Effect of incomplete transverse relaxation on the end-delamination drive of hard-mask lines

PROBLEM

A tensile silicon nitride film of thickness h on oxide carries an equibiaxial stress σ. It is cut into long lines of width w, and one line delaminates from its end.
(a) Find the steady energy release rate before and after patterning, for fully relaxed line cross-sections.
(b) Identify where full transverse relaxation enters.
(c) Drop that assumption and derive the first correction.
(d) Evaluate the correction for a model nitride line.

Conventions and premises. Tension is positive. The line runs along x, its width along y from −w/2 to w/2, and its height along z from 0 at the bond to h. The film is linear elastic and isotropic, with Young's modulus E and Poisson ratio ν, 0 < ν < 1/2. Its misfit with the substrate is uniform, so a detached free piece is flat and stress-free. The substrate is linear elastic, free of stress before the film acts on it, and so large that it holds the axial strain of a bonded line fixed. The line is isolated and no external load acts. The release rate G is the elastic energy released per unit detached area, averaged over the front. "Steady" means that the front is far from both ends of the line compared with h and w.

SOLUTION

(a) Release rates with full relaxation

The elastic misfit strain is ε₀ = (1 − ν)σ/E.

Blanket film, with a straight front along y advancing along x. Ahead of the front the energy per area is (1 − ν)σ²h/E. Behind it the film has relaxed along x but is still held at strain ε₀ along y, which leaves Eε₀²h/2 = (1 − ν)²σ²h/(2E). The difference is

G_b = (1 − ν²)σ²h/(2E).

Narrow line. If σ_y = σ_z = 0 ahead of the front, the axial stress is Eε₀ = (1 − ν)σ. Behind the front the line is free in all directions and stores nothing. Hence

G₀ = Eε₀²h/2 = (1 − ν)²σ²h/(2E),
G₀/G_b = (1 − ν)/(1 + ν).

(b) Where the assumption enters

It enters in the energy ahead of the front, through σ_y = 0 at every height. The elastic strain across the line is then −νε₀ instead of ε₀, so the line has contracted by the strain (1 + ν)ε₀ right down to z = 0. A bond to a rigid substrate forbids this contraction at the base. The line therefore stores extra energy there, and delamination releases it.

(c) The first correction

Measure displacements from the state in which the misfit is fully held, ε_x = ε_y = ε₀ with σ_z = 0. Hold the substrate rigid and let the contraction vary with height:

u_y = −(1 + ν)ε₀ y [1 − g(z)], g(0) = 1.

Here g = 1 means no transverse relaxation and g = 0 means full relaxation. The strains are

ε_x = ε₀,
ε_y = −νε₀ + (1 + ν)ε₀ g,
γ_yz = (1 + ν)ε₀ y g′.

A vertical displacement u_z(z) with u_z(0) = 0 is chosen so that σ_z = 0 at each height. It does not depend on y and adds no shear. The energy density becomes

U = Eε_x²/2 + E(ε_y + νε_x)²/[2(1 − ν²)] + Eγ_yz²/[4(1 + ν)].

The first term gives G₀. Integrate the other two over the width, using the mean value w²/12 of y², and divide by w:

G = G₀ + (Eε₀²/2)(1 + ν) ∫₀ʰ [g²/(1 − ν) + w²g′²/24] dz.

Both terms of the integrand are non-negative squares, so the stationary g gives the minimum. It obeys

g″ = g/ℓ², ℓ = w √[(1 − ν)/24],

with g(0) = 1 and, at the free top, g′(h) = 0. The solution is

g = cosh[(h − z)/ℓ]/cosh(h/ℓ).

Integration by parts reduces the integral to −(w²/24)g′(0) = [ℓ/(1 − ν)] tanh(h/ℓ). Therefore

G = G₀ {1 + [(1 + ν)/(1 − ν)] (ℓ/h) tanh(h/ℓ)},

and, after division by G_b,

G/G_b = (1 − ν)/(1 + ν) + (ℓ/h) tanh(h/ℓ).

For ℓ ≪ h the hyperbolic tangent tends to 1, and the first correction to the ratio is linear in w/h:

G/G_b ≈ (1 − ν)/(1 + ν) + (w/h) √[(1 − ν)/24].

Status of this result. The displacement field is admissible, with zero displacement in the substrate. By the theorem of minimum potential energy, the true stored energy cannot exceed the energy of this field, even when the substrate is compliant. At fixed ε_x = ε₀ the energy density of the line cannot fall below Eε₀²/2, and the substrate energy cannot be negative. The true ratio is thus bracketed:

(1 − ν)/(1 + ν) ≤ G/G_b ≤ (1 − ν)/(1 + ν) + (ℓ/h) tanh(h/ℓ).

The derived correction is the minimum for the chosen form of displacement and an upper bound on the correction in the full elastic problem.

(d) Size for a model nitride line

All inputs are assumed model parameters: ν = 0.25, E = 200 GPa, σ = 1 GPa, h = 40 nm and w = 20 nm.

Decay length of the constraint: ℓ = 3.54 nm
Blanket film: G_b = 0.0938 J/m²
Line, full relaxation: G₀ = 0.0563 J/m²
Line, with correction: G = 0.0645 J/m²
Ratio G₀/G_b: 0.600
Ratio G/G_b: 0.688

The correction raises the line's release rate by 14.7 % of G₀. By the bracket in (c), the true increase over G₀ in the model line cannot exceed this value. Patterning still lowers the drive, by at least 31.2 % of the blanket value.

The width up to which a reduction is assured follows from setting the upper bound equal to 1. With q = h/ℓ this gives

tanh(q)/q = 2ν/(1 + ν).

The left side falls steadily with q, because its derivative is (q − sinh q cosh q)/(q² cosh² q) and sinh q cosh q = sinh(2q)/2 > q. There is one root, q = 2.46, which corresponds to w = 91.8 nm, or 2.30 times the film thickness. Every narrower line with the same h and ν has a smaller steady drive than the blanket film.

Compared with the full upper bound on G/G_b, the approximation linear in w/h is nearly the same up to the width where the bound reaches 1, and rises above it for wider lines. Both are plotted against w at fixed h = 40 nm and ν = 0.25, together with the fully relaxed ratio. The true ratio lies between this constant lower bound and the upper bound, a range that widens with w.

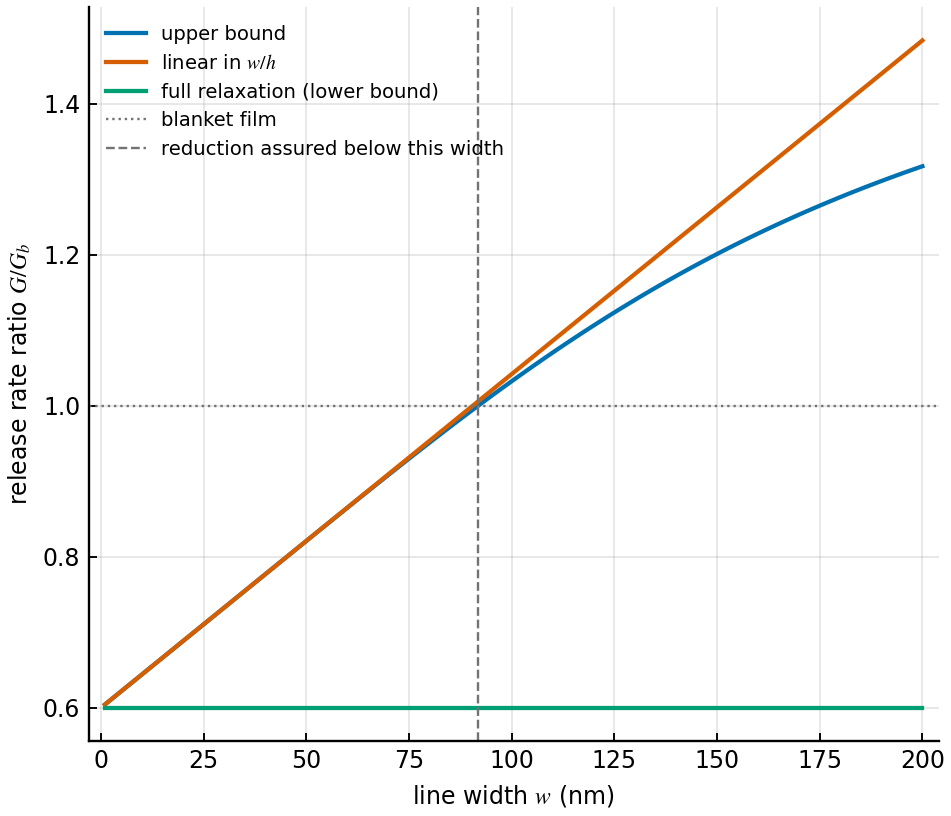

Answer: full transverse relaxation gives the ratio (1 − ν)/(1 + ν). The constraint at the bonded base adds at most (ℓ/h) tanh(h/ℓ), which is 0.0884 for the model line.